# Averaging over relative momentum in the extended Overhauser model

Near contact, the parallel-spin pair distribution of an electron gas has the form $g_{\uparrow\uparrow}(r)=ar^2+\dots$. In the Gori-Giorgi–Perdew extension of the Overhauser model, the coefficient $a$ is an average over the relative momentum of two electrons. **The first attempt at $a$ below is wrong:** one of its five lines is false, and so is its answer. Answer each prompt before reading on.

## 1. Premises and conventions

We use Hartree atomic units, with lengths in bohr. The gas is uniform and spin-unpolarised, with density $n=3/(4\pi r_s^3)$ and Fermi wavenumber

$$k_F=(3\pi^2n)^{1/3}=\frac{\beta}{r_s},\qquad \beta=\left(\frac{9\pi}{4}\right)^{1/3}.$$

The mean density of spin-up electrons at distance $r$ from a spin-up electron is $(n/2)\,g_{\uparrow\uparrow}(r)$, and that of spin-down electrons is $(n/2)\,g_{\uparrow\downarrow}(r)$.

The given value $r_s$ = 5.20 sets the density of the model gas and makes $k_F$ = 0.369 bohr⁻¹. All results belong to the model defined by the following three assumptions.

1. The incident momenta $\mathbf k_1$ and $\mathbf k_2$ of a pair are drawn independently and uniformly from the Fermi sphere, whose volume is $\Omega=4\pi k_F^3/3$.
2. The pair interacts through the Overhauser potential, the repulsion from an electron screened by a uniform sphere of radius $r_s$ and unit positive charge. With $s=r/r_s$, it is $V=v(s)/r_s$, where $v=1/s+s^2/2-3/2$ for $s\le1$ and $v=0$ beyond.
3. The pair distribution is the squared modulus of the properly symmetrised scattering state, averaged over directions and over the momenta.

The reduced mass is $1/2$, so the motion in $\mathbf r=\mathbf r_1-\mathbf r_2$ obeys

$$(-\nabla^2+V)\,\psi=k^2\psi. \tag{1}$$

For an incident wave $e^{i\mathbf k\cdot\mathbf r}$ the solution is $\psi=\sum_l(2l+1)\,i^le^{i\delta_l}R_l(r)P_l(\cos\theta)$. Here $\theta$ is the angle between $\mathbf k$ and $\mathbf r$, $\delta_l$ is the phase shift, and $R_l\to\sin(kr-l\pi/2+\delta_l)/(kr)$ at large $r$.

Parallel spins form a triplet, whose spatial state $[\psi(\mathbf r)-\psi(-\mathbf r)]/\sqrt2$ keeps the odd $l$. The singlet keeps the even $l$, and an antiparallel pair is half singlet and half triplet. Orthogonality of the Legendre polynomials then gives

$$g_{\uparrow\uparrow}=2\Big\langle\sum_{l\ \mathrm{odd}}(2l+1)R_l^2\Big\rangle,\qquad g_{\uparrow\downarrow}=\Big\langle\sum_{l}(2l+1)R_l^2\Big\rangle, \tag{2}$$

where the brackets denote the average over momenta.

## 2. The wrong attempt

**Line 1: the distribution.** Let $\mathbf K=\mathbf k_1-\mathbf k_2$ and $x=K/(2k_F)$, so that $0\le x\le1$. At fixed $\mathbf K$, the allowed $\mathbf k_1$ fill the overlap of two Fermi spheres whose centres are $K$ apart. This overlap consists of two caps, with total volume

$$2\pi k_F^3\int_x^1(1-z^2)\,dz=\Omega\left(1-\tfrac32x+\tfrac12x^3\right).$$

Multiplying by $4\pi K^2\,dK/\Omega^2$ gives the probability $p(x)\,dx$, with

$$p(x)=24x^2-36x^3+12x^5,\qquad \int_0^1p\,dx=1,\qquad \langle x^2\rangle=\tfrac3{10}. \tag{3}$$

**Line 2: the wavenumber.** Take the relative momentum in (1) to be $k=|\mathbf k_1-\mathbf k_2|$, running from $0$ to $2k_F$. The scaled wavenumber $q=kr_s$ is then $q=2\beta x$.

**Line 3: the inner solution.** The function $u_l=sR_l$ satisfies

$$\frac{d^2u_l}{ds^2}+\left[q^2-\frac{l(l+1)}{s^2}-r_s\,v(s)\right]u_l=0. \tag{4}$$

For $s\le1$, insert the regular series $R_l=A_l\,s^l\sum_{m\ge0}c_ms^m$, with $c_0=1$ and $c_m=0$ for $m<0$. Equating powers of $s$ gives

$$m(m+2l+1)\,c_m=r_sc_{m-1}-\left(q^2+\tfrac32r_s\right)c_{m-2}+\tfrac12r_sc_{m-4}. \tag{5}$$

> **Predict.** Which partial wave controls $g_{\uparrow\uparrow}$ near contact?

Since $R_l^2\propto r^{2l}$, the $l=1$ wave supplies the $r^2$ and $r^3$ terms. The next odd wave enters at $r^6$.

**Line 4: the amplitude.** For $s\ge1$ the $l=1$ solution is

$$R_1=\frac{\sin(qs+\delta_1)}{(qs)^2}-\frac{\cos(qs+\delta_1)}{qs},$$

which obeys $2R_1+s\,dR_1/ds=\sin(qs+\delta_1)$. Define $F=\sum_mc_m$ and $G=\sum_m(m+3)c_m$, using the coefficients for $l=1$. Continuity of value and slope at $s=1$ requires

$$\sin(q+\delta_1)=A_1G,\qquad \cos(q+\delta_1)=A_1\left(\frac Gq-qF\right).$$

Squaring and adding eliminates the phase shift:

$$A_1^2(q)=\frac{q^2}{q^2G^2+(G-q^2F)^2}. \tag{6}$$

**Line 5: the average.** Equation (5) gives $c_1=r_s/4$ for $l=1$, so $R_1^2=A_1^2s^2(1+r/2+\dots)$. Equation (2) becomes

$$g_{\uparrow\uparrow}=ar^2\left(1+\frac r2+\dots\right),\qquad a=\frac{6}{r_s^2}\int_0^1p(x)\,A_1^2(q)\,dx. \tag{7}$$

Summing the series through $m=24$ and integrating with $q=2\beta x$ gives, at $r_s$ = 5.20,

**Wrong answer:** $a_{\rm wrong}$ = 0.0284 bohr⁻².

## 3. The symptom

> **Predict.** Which check can expose the error: the normalisation of $p$, the cusp factor $1+r/2$, or the limit of no interaction?

The normalisation is a property of $p(x)$ and does not involve the relation between $q$ and $x$. The cusp factor comes from $c_1$, which contains no $q$. Neither can detect a wrongly scaled wavenumber, so we set $V=0$, where the ground state supplies an independent answer.

That state is a Slater determinant of plane waves. Its one-body density matrix for each spin is $(n/2)f(k_Fr)$, where

$$f(k_Fr)=\big\langle e^{i\mathbf k_1\cdot\mathbf r}\big\rangle,\qquad f(y)=\frac{3(\sin y-y\cos y)}{y^3}.$$

Wick's theorem gives

$$g^{0}_{\uparrow\uparrow}=1-f(k_Fr)^2=\tfrac15k_F^2r^2+\dots \tag{8}$$

By Parseval's theorem, $\int f(k_Fr)^2\,d^3r=(2\pi)^3/\Omega=2/n$. The number of electrons missing from the exchange hole is therefore

$$N_h=\frac n2\int\left(1-g^0_{\uparrow\uparrow}\right)d^3r=1. \tag{9}$$

Now apply the pair model at $V=0$. The triplet state is $i\sqrt2\sin(\mathbf k\cdot\mathbf r)$, with squared modulus $1-\cos(2\mathbf k\cdot\mathbf r)$. Averaging over directions gives

$$g_{\uparrow\uparrow}=1-\left\langle\frac{\sin 2kr}{2kr}\right\rangle. \tag{10}$$

Because $\mathbf k_1$ and $\mathbf k_2$ are independent, the average of $e^{i\mathbf K\cdot\mathbf r}$ factorises:

$$\left\langle\frac{\sin Kr}{Kr}\right\rangle=f(k_Fr)^2. \tag{11}$$

> **Predict.** With $k=K$, as in Line 2, how many electrons does the hole exclude?

Equation (10) becomes (11) with $r$ replaced by $2r$, so

$$g^{\rm wrong}_{\uparrow\uparrow}=1-f(2k_Fr)^2=\tfrac45k_F^2r^2+\dots$$

The hole has the right depth at contact but half the right width. Its volume shrinks by $2^3$, giving $N_h=1/8$. **The attempt removes one eighth of an electron where (9) requires one.**

Both exchange holes start from zero at contact, but the attempt's hole closes at half the distance of the true one. The curves are the determinant result $1-f(k_Fr)^2$ and the attempt's $1-f(2k_Fr)^2$, both at $V=0$. Plotted against $k_Fr$, they are the same at every density.

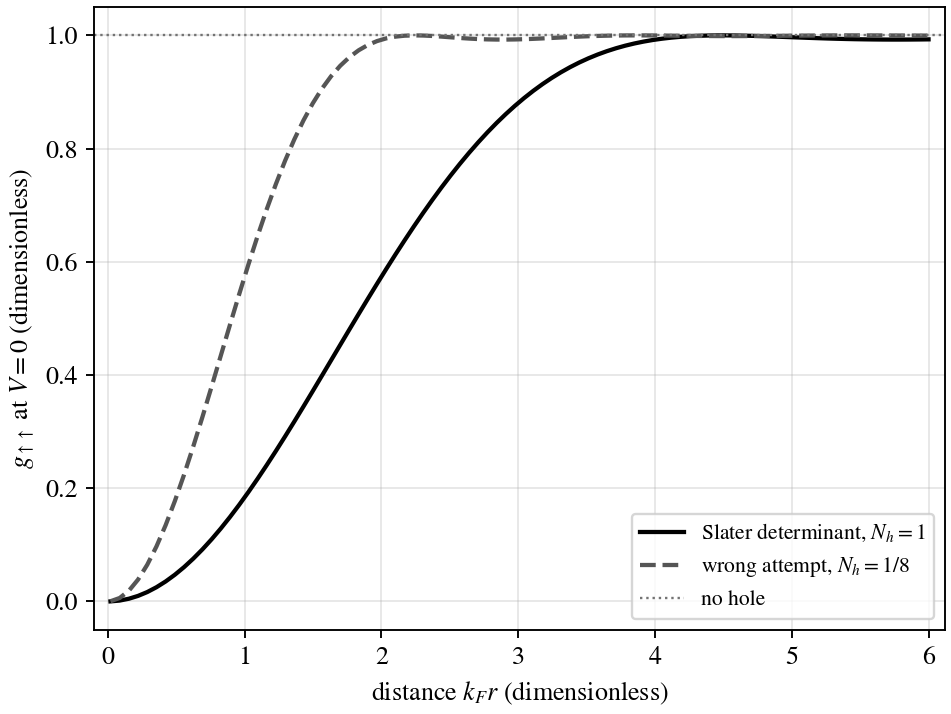

## 4. The faulty line

> **Predict.** The failure survives at $V=0$, and the derivation of (10) used neither the series nor the matching. Which line is responsible?

It is **Line 2**. The wavevector in (1) is the one conjugate to $\mathbf r=\mathbf r_1-\mathbf r_2$. To find it, rewrite the phase of the two incident plane waves:

$$\mathbf k_1\cdot\mathbf r_1+\mathbf k_2\cdot\mathbf r_2=(\mathbf k_1+\mathbf k_2)\cdot\frac{\mathbf r_1+\mathbf r_2}{2}+\frac{\mathbf k_1-\mathbf k_2}{2}\cdot\mathbf r.$$

The coefficient of $\mathbf r$ is $\mathbf k=(\mathbf k_1-\mathbf k_2)/2$. The kinetic energy splits in the same way:

$$\tfrac12k_1^2+\tfrac12k_2^2=\tfrac14|\mathbf k_1+\mathbf k_2|^2+\tfrac14K^2.$$

The first term is the energy of the centre of mass, and the second must equal the eigenvalue $k^2$ of (1). Omitting the factor $1/2$ gave each pair four times its relative energy.

## 5. The mended derivation

Line 2 is replaced by

$$k=\tfrac12|\mathbf k_1-\mathbf k_2|,\qquad x=\frac{k}{k_F}\le1,\qquad q=\beta x. \tag{12}$$

Line 1 stands, and $p(x)$ is now the distribution of $k/k_F$. Lines 3 and 4 hold for any $q>0$, so Line 5 becomes

$$\boxed{\,a=\frac{6}{r_s^2}\int_0^1\left(24x^2-36x^3+12x^5\right)A_1^2(\beta x)\,dx\,} \tag{13}$$

### The limit of no interaction

As $r_s\to0$ at fixed $s$ and $q$, the potential drops out of (4). With $2k=K$, equations (10) and (11) reproduce the determinant result (8) at every $k_Fr$, and $N_h=1$ is restored. Also $|\psi|^2=1$, so $g_{\uparrow\downarrow}=1$.

The amplitude formula agrees with this limit. For $V=0$ we have $F=f(q)$ and $G=3\sin q/q$, and (6) gives $A_1^2=q^2/9$. Equation (13) then yields $a=\tfrac23k_F^2\langle x^2\rangle=k_F^2/5$.

### The cusps

> **Predict.** Does averaging over $k$ change the cusp of an individual partial wave?

It does not, because $c_1=r_s/(2l+2)$ is independent of $q$. The factor $1+r/(l+1)$ in $R_l^2$ comes out of the average. The singlet wave $l=0$ and the triplet wave $l=1$ give, respectively,

$$g_{\uparrow\downarrow}'(0)=g_{\uparrow\downarrow}(0),\qquad g_{\uparrow\uparrow}'''(0)=\tfrac32\,g_{\uparrow\uparrow}''(0),$$

where primes denote derivatives with respect to $r$.

### The contact value at high density

At $r=0$, equation (2) reduces to $g_{\uparrow\downarrow}(0)=\langle R_0(0)^2\rangle$. Multiply (4) for $l=0$ by $\cos qs$ and integrate by parts from $0$ to $1$. The outer solution $u_0=\sin(qs+\delta_0)/q$ fixes the boundary term at $s=1$, leaving

$$R_0(0)=\cos\delta_0-r_s\int_0^1v(s)\,u_0(s)\cos qs\,ds.$$

The phase shift is of first order in $r_s$, so $\cos\delta_0=1+O(r_s^2)$. To first order we may also put $u_0=\sin(qs)/q$ in the integral. Squaring and averaging gives

$$g_{\uparrow\downarrow}(0)=1-\lambda r_s+O(r_s^2),\qquad \lambda=\int_0^1dx\,p(x)\int_0^1ds\,v(s)\,\frac{\sin2qs}{q}.$$

With $q=\beta x$ the coefficient is $\lambda$ = 0.694. The faulty $q=2\beta x$ would give 0.574. This expansion applies as $r_s\to0$; the values at the given density come from (5), (6) and (13), with no expansion in $r_s$.

## 6. The size of the error at the given density

> **Predict.** At $V=0$ the slip multiplies $a$ by 4. Is the factor still 4 with the potential switched on?

Let $S$ be the value of $a$ with the potential divided by its value at $V=0$, both computed with the same choice of $q$. Then

$$\frac{a_{\rm wrong}}{a}=4\,\frac{S_{\rm wrong}}{S}.$$

The two suppression factors sample $A_1^2/q^2$ over different ranges of $q$, so they need not be equal. At $r_s$ = 5.20 the results are:

| Quantity | Wrong | Mended | Wrong ÷ mended |
|---|---|---|---|
| Largest $k$ (bohr⁻¹) | 0.738 | 0.369 | 2 |
| $a$ at $V=0$ (bohr⁻²) | 0.109 | 0.0272 | 4 |
| Suppression factor $S$ | 0.261 | 0.276 | 0.947 |
| $a$ with the potential (bohr⁻²) | 0.0284 | 0.00751 | 3.79 |

The model's coefficient is **$a$ = 0.00751 bohr⁻²**. Since $S_{\rm wrong}$ is smaller than $S$, the error factor falls below 4: as $r\to0$, the slip overestimates $g_{\uparrow\uparrow}$ by a factor of **3.79**.

The slip also reverses the apparent effect of the repulsion. Measured against the non-interacting coefficient $k_F^2/5$ of (8), the wrong answer is 1.04 times as large, which would make close parallel-spin pairs more probable than in the free gas. The mended answer is 0.276 times the non-interacting coefficient, so in this model the repulsion makes such pairs less probable.